# Griffith strength of a through crack

A flat plate contains a straight crack that runs through its whole thickness. The goal is the remote tension at which the crack runs. Cover the text below each **Predict** prompt, write down your own next step, and then compare.

## 1. Premises and conventions

**Geometry.** The plate lies in the $xy$ plane, has thickness $B$, and is infinite in $x$ and $y$. The crack occupies $|x|<a$, $y=0$. Its full length is therefore $2a$, and $a$ is the half-length.

**Material.** The solid is isotropic and linearly elastic, with Young's modulus $E$ and Poisson's ratio $\nu$. Strains are small, and body forces are absent.

**Load.** A constant tensile stress $\sigma>0$ acts along $y$ far from the crack. The crack faces are free of traction. Tensile stress counts as positive.

**Surface energy.** Creating one unit area of one face costs the energy $\gamma$. No other energy is spent in fracture.

**Growth rule.** The crack stays straight and does not heal. It advances quasi-statically, and it advances when a path of growing crack length leads downhill in total energy from the very first increment.

**Out-of-plane condition.** There are two cases:

- plane stress, with $\sigma_{zz}=0$;
- plane strain, with $\varepsilon_{zz}=0$.

In both cases $\sigma_{xz}=\sigma_{yz}=0$.

## 2. One Hooke's law for both cases

In plane stress, Hooke's law reads

$$\varepsilon_{xx}=\frac{\sigma_{xx}-\nu\sigma_{yy}}{E},\qquad \varepsilon_{yy}=\frac{\sigma_{yy}-\nu\sigma_{xx}}{E},\qquad \varepsilon_{xy}=\frac{1+\nu}{E}\,\sigma_{xy}.$$

**Predict.** In plane strain, which stress $\sigma_{zz}$ keeps $\varepsilon_{zz}$ at zero, and what does it do to $\varepsilon_{xx}$?

**Compare.** The condition $\varepsilon_{zz}=[\sigma_{zz}-\nu(\sigma_{xx}+\sigma_{yy})]/E=0$ gives $\sigma_{zz}=\nu(\sigma_{xx}+\sigma_{yy})$. Inserting this into $\varepsilon_{xx}=[\sigma_{xx}-\nu(\sigma_{yy}+\sigma_{zz})]/E$ gives

$$\varepsilon_{xx}=\frac{(1-\nu^2)\sigma_{xx}-\nu(1+\nu)\sigma_{yy}}{E}=\frac{1-\nu^2}{E}\left(\sigma_{xx}-\frac{\nu}{1-\nu}\,\sigma_{yy}\right).$$

This has the plane-stress form with new constants. Define

| Case | $E'$ | $\nu'$ |
|---|---|---|
| plane stress | $E$ | $\nu$ |
| plane strain | $E/(1-\nu^2)$ | $\nu/(1-\nu)$ |

The shear relation also keeps its form, because in plane strain

$$\frac{1+\nu'}{E'}=\frac{1}{1-\nu}\cdot\frac{1-\nu^2}{E}=\frac{1+\nu}{E}.$$

Both cases are now covered by

$$\varepsilon_{xx}=\frac{\sigma_{xx}-\nu'\sigma_{yy}}{E'},\qquad \varepsilon_{yy}=\frac{\sigma_{yy}-\nu'\sigma_{xx}}{E'},\qquad \varepsilon_{xy}=\frac{1+\nu'}{E'}\,\sigma_{xy}.$$

## 3. Split the problem in two

Without a crack, the plate carries the uniform stress $\sigma_{yy}=\sigma$. This field satisfies the remote condition, but it leaves a traction on the line where the crack faces should be free.

**Predict.** Which second field must be added to make the faces free?

**Compare.** Linearity allows superposition. The corrective field must satisfy

- $\sigma_{yy}=-\sigma$ and $\sigma_{xy}=0$ on $|x|<a$, $y=0$;
- stresses that vanish far away.

The uniform field has continuous displacements, so the whole crack opening comes from the corrective field.

## 4. A family of elastic fields

Let $z=x+iy$, let $Z(z)$ be analytic outside the crack, and let $\Phi$ be an antiderivative, $\Phi'=Z$. Consider the stresses

$$\sigma_{xx}=\operatorname{Re}Z-y\operatorname{Im}Z',\qquad \sigma_{yy}=\operatorname{Re}Z+y\operatorname{Im}Z',\qquad \sigma_{xy}=-y\operatorname{Re}Z'.$$

For an analytic function $f$, $\partial_x f=f'$ and $\partial_y f=if'$. Hence $\partial_y\operatorname{Re}f=-\operatorname{Im}f'$ and $\partial_y\operatorname{Im}f=\operatorname{Re}f'$.

**Predict.** Use these two rules to test force balance along $x$ and along $y$.

**Compare.** Along $x$,

$$\partial_x\sigma_{xx}+\partial_y\sigma_{xy}=\operatorname{Re}Z'-y\operatorname{Im}Z''-\operatorname{Re}Z'+y\operatorname{Im}Z''=0.$$

Along $y$,

$$\partial_x\sigma_{xy}+\partial_y\sigma_{yy}=-y\operatorname{Re}Z''-\operatorname{Im}Z'+\operatorname{Im}Z'+y\operatorname{Re}Z''=0.$$

The stresses are in equilibrium. They must also follow from a displacement field $(u,v)$. Take

$$E'u=(1-\nu')\operatorname{Re}\Phi-(1+\nu')\,y\operatorname{Im}Z,$$

$$E'v=2\operatorname{Im}\Phi-(1+\nu')\,y\operatorname{Re}Z.$$

Differentiation gives the normal strains

$$E'\partial_xu=(1-\nu')\operatorname{Re}Z-(1+\nu')\,y\operatorname{Im}Z'=\sigma_{xx}-\nu'\sigma_{yy},$$

$$E'\partial_yv=(1-\nu')\operatorname{Re}Z+(1+\nu')\,y\operatorname{Im}Z'=\sigma_{yy}-\nu'\sigma_{xx}.$$

For the shear strain, the two parts are

$$E'\partial_yu=-2\operatorname{Im}Z-(1+\nu')\,y\operatorname{Re}Z',\qquad E'\partial_xv=2\operatorname{Im}Z-(1+\nu')\,y\operatorname{Re}Z'.$$

Their sum is $-2(1+\nu')\,y\operatorname{Re}Z'=2(1+\nu')\sigma_{xy}$, which equals $2E'\varepsilon_{xy}$. Hooke's law holds in all three components.

## 5. Choose the function for the crack

**Predict.** On $y=0$ the stress $\sigma_{yy}$ reduces to $\operatorname{Re}Z$. Which property must $Z$ have on $|x|<a$, and how must it behave at large $|z|$?

**Compare.** Its real part must be $-\sigma$ on the crack, and $Z$ must vanish at infinity. Both hold for

$$Z=\sigma\left(\frac{z}{\sqrt{z^2-a^2}}-1\right),\qquad \Phi=\sigma\left(\sqrt{z^2-a^2}-z\right).$$

The square root has its branch cut along the crack and approaches $z$ at large $|z|$. On the upper face it equals $i\sqrt{a^2-x^2}$, and on the lower face $-i\sqrt{a^2-x^2}$. The first term of $Z$ is therefore imaginary on both faces, which leaves $\operatorname{Re}Z=-\sigma$. The derivative $Z'$ is finite at every interior point of a face, so $\sigma_{xy}=-y\operatorname{Re}Z'$ vanishes there as $y\to0$.

At large $|z|$, $Z\approx\sigma a^2/(2z^2)$, so the corrective stresses decay. At distance $r$ from a tip the stresses grow as $r^{-1/2}$ and the energy density as $r^{-1}$. Its integral over the area element $r\,dr\,d\theta$ is finite. Kirchhoff's uniqueness theorem for fields of finite energy then identifies this solution as the corrective field, up to a rigid motion.

**Predict.** What shape does the open crack take?

**Compare.** On the upper face, $y=0$ and $\operatorname{Im}\Phi=\sigma\sqrt{a^2-x^2}$. Hence

$$v(x,0^+)=\frac{2\sigma}{E'}\sqrt{a^2-x^2}.$$

The lower face moves by the opposite amount. The opening is

$$\delta(x)=v(x,0^+)-v(x,0^-)=\frac{4\sigma}{E'}\sqrt{a^2-x^2}.$$

This is an ellipse. Since $\sigma>0$, the opening is positive on $|x|<a$, and the faces do not touch. The premise of traction-free faces is consistent.

## 6. Energy released by opening the crack

Let $\Pi$ be the strain energy of the plate plus the potential energy of the constant remote load. To find its change, open the crack in a controlled way:

1. Cut the plate along $|x|<a$, and hold the faces with the traction $\sigma$ that acted there before. Nothing moves.
2. Lower the holding traction slowly to $(1-s)\sigma$, with $s$ rising from 0 to 1.

**Predict.** How large is the opening at stage $s$, and how much work does the plate do on the holding device?

**Compare.** By linearity, the opening at stage $s$ is $s\,\delta(x)$. During the step $ds$ it grows by $\delta(x)\,ds$ against the holding traction $(1-s)\sigma$. Per unit face area, the device receives

$$\int_0^1(1-s)\,\sigma\,\delta(x)\,ds=\tfrac12\,\sigma\,\delta(x).$$

The process is quasi-static, so this energy comes from $\Pi$. With $x=at$,

$$-\Delta\Pi=\frac{B\sigma}{2}\int_{-a}^{a}\delta(x)\,dx=\frac{2B\sigma^2a^2}{E'}\int_{-1}^{1}\sqrt{1-t^2}\,dt.$$

The last integral is the area of a half disc of unit radius, $\pi/2$. Therefore

$$\boxed{-\Delta\Pi=\frac{\pi\sigma^2a^2B}{E'}}$$

The factor $\tfrac12$ comes from the falling traction. The work of the remote load is already included, because $\Pi$ contains the potential energy of that load.

## 7. Balance against surface energy

**Predict.** How much new surface does a crack of length $2a$ have?

**Compare.** It has two faces, each of area $2aB$. Their energy is $4aB\gamma$. Relative to the uncracked plate, the total energy is

$$U(a)=4aB\gamma-\frac{\pi\sigma^2a^2B}{E'}.$$

The cost is linear in $a$, and the release is quadratic. The slope is

$$\frac{dU}{da}=4B\gamma-\frac{2\pi\sigma^2aB}{E'}.$$

**Predict.** At which stress does the slope change sign for a given $a$?

**Compare.** Setting the slope to zero gives $\sigma^2=2E'\gamma/(\pi a)$, or

$$\boxed{\sigma_f=\sqrt{\frac{2E'\gamma}{\pi a}}}$$

Below $\sigma_f$ the slope is positive, so the first increment of growth raises the energy and the crack stays. Above $\sigma_f$ the slope is negative, and it becomes more negative as $a$ grows.

The case $\sigma=\sigma_f$ needs one more line. Let the half-length grow from $a$ to $a+w$ at this fixed stress. Since $\pi\sigma_f^2/E'=2\gamma/a$,

$$\frac{U(a+w)-U(a)}{B}=4\gamma w-\frac{2\gamma}{a}\left(2aw+w^2\right)=-\frac{2\gamma w^2}{a}.$$

The energy falls from the start and continues to fall for every larger $w$. Under constant remote stress the crack does not stop, which is the meaning of failure here. The stress $\sigma_f$ is the Griffith strength.

The total energy peaks at the half-length $a_c=2E'\gamma/(\pi\sigma^2)$, for which the applied stress $\sigma$ is exactly the Griffith strength. The curves show the surface energy, the elastic term $\Delta\Pi$ and their sum $U$ against $a/a_c$, in units of $4B\gamma a_c$, with $\sigma$, $E'$, $\gamma$ and $B$ held fixed. To the left of the peak growth costs energy, and to the right it lowers the total ever more steeply.

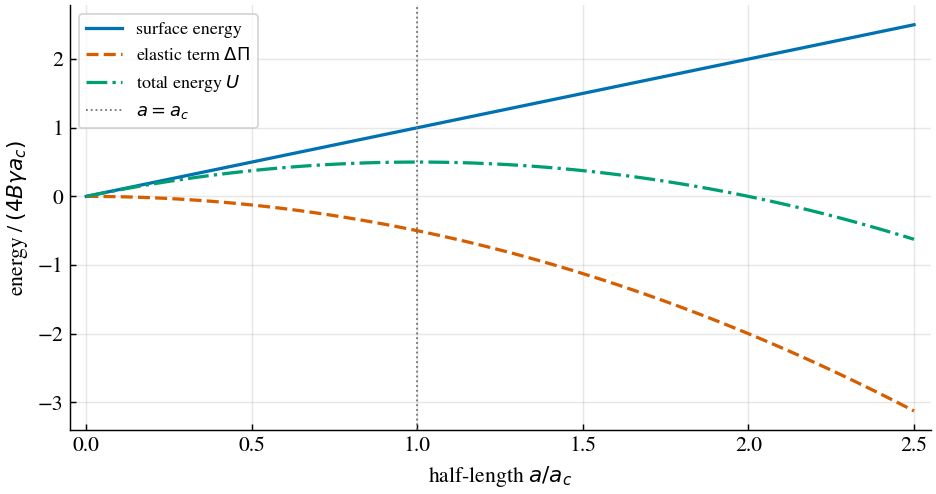

## 8. Second route: advance one tip

The result can be tested at a single tip. Let the right tip advance by $\Delta$ while the left tip stays fixed. Measure $r$ from the old right tip, so that $x=a+r$ with $0<r<\Delta$.

**Predict.** Which stress acts on this segment before the advance, and which opening does it have afterwards?

**Compare.** Before the advance, the uniform field and the corrective field add up to

$$\sigma_{yy}=\sigma+\operatorname{Re}Z=\frac{\sigma x}{\sqrt{x^2-a^2}}=\frac{\sigma(a+r)}{\sqrt{r(2a+r)}}.$$

Afterwards, the crack has the half-length $a+\Delta/2$. For a crack centred at the origin, $a^2-x^2=(a-x)(a+x)$ is the product of the distances to the two tips. Here these distances are $\Delta-r$ and $2a+r$, so

$$\delta_{\rm new}=\frac{4\sigma}{E'}\sqrt{(\Delta-r)(2a+r)}.$$

Relaxing the segment by the procedure of section 6 releases half the product of initial traction and final opening. The factor $\sqrt{2a+r}$ cancels:

$$\frac{-\Delta\Pi}{B}=\frac12\int_0^\Delta\sigma_{yy}\,\delta_{\rm new}\,dr=\frac{2\sigma^2}{E'}\int_0^\Delta(a+r)\sqrt{\frac{\Delta-r}{r}}\,dr.$$

Substitute $r=\Delta\sin^2\varphi$. Then $dr=2\Delta\sin\varphi\cos\varphi\,d\varphi$, the root equals $\cos\varphi/\sin\varphi$, and

$$\frac{-\Delta\Pi}{B}=\frac{4\sigma^2\Delta}{E'}\int_0^{\pi/2}\left(a+\Delta\sin^2\varphi\right)\cos^2\varphi\,d\varphi=\frac{\pi\sigma^2}{E'}\left(a\Delta+\frac{\Delta^2}{4}\right).$$

The bracket equals $(a+\Delta/2)^2-a^2$. The release is thus the difference of the boxed energy of section 6 between the new and the old half-length. The two routes agree for every $\Delta$.

Dividing by $\Delta$ and letting $\Delta\to0$ gives the energy release rate of one tip,

$$G=\frac{\pi\sigma^2a}{E'}.$$

The advance creates two faces, at a cost of $2\gamma$ per unit area of advance. The condition $G=2\gamma$ returns $\sigma_f$. The threshold is the same whether one tip moves or both.

## 9. A silicon wafer with a through crack

A wafer is under in-plane tension perpendicular to a through crack of full length 10 µm. The half-length is $a=$ 5.0 µm. The model treats the wafer as infinite in its plane, in plane strain along the crack front, and elastically isotropic.

**Elastic constants.** The compiled cubic constants of silicon (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. The isotropic model uses their Voigt averages, in which the stiffness is averaged over all crystal orientations:

$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$

These give a bulk modulus $\kappa=$ 97.8 GPa and a shear modulus $\mu=$ 68.0 GPa. The isotropic relations

$$E=\frac{9\kappa\mu}{3\kappa+\mu},\qquad \nu=\frac{3\kappa-2\mu}{2(3\kappa+\mu)}$$

then give $E=$ 166 GPa and $\nu=$ 0.218. The plane-strain modulus is $E'=E/(1-\nu^2)=$ 174 GPa.

**Surface energy.** The model uses an assumed value $\gamma=$ 1.5 J/m².

**Predict.** Which length belongs under the root, 10 µm or half of it?

**Compare.** The formula contains the half-length. The strength of the model wafer is

$$\sigma_f=\sqrt{\frac{2E'\gamma}{\pi a}}=182\ \text{MPa}.$$

At this stress the crack is open at its centre by $\delta(0)=4\sigma_fa/E'=$ 21.0 nm. With plane stress in place of plane strain, $E'=E$ and the strength becomes 178 MPa. These strengths belong to the model, since they rest on the assumed $\gamma$ and on the isotropic average.

**Predict.** What is the strength if the crack is four times as long?

**Compare.** Since $\sigma_f\propto a^{-1/2}$, it is halved, to 91.1 MPa in plane strain.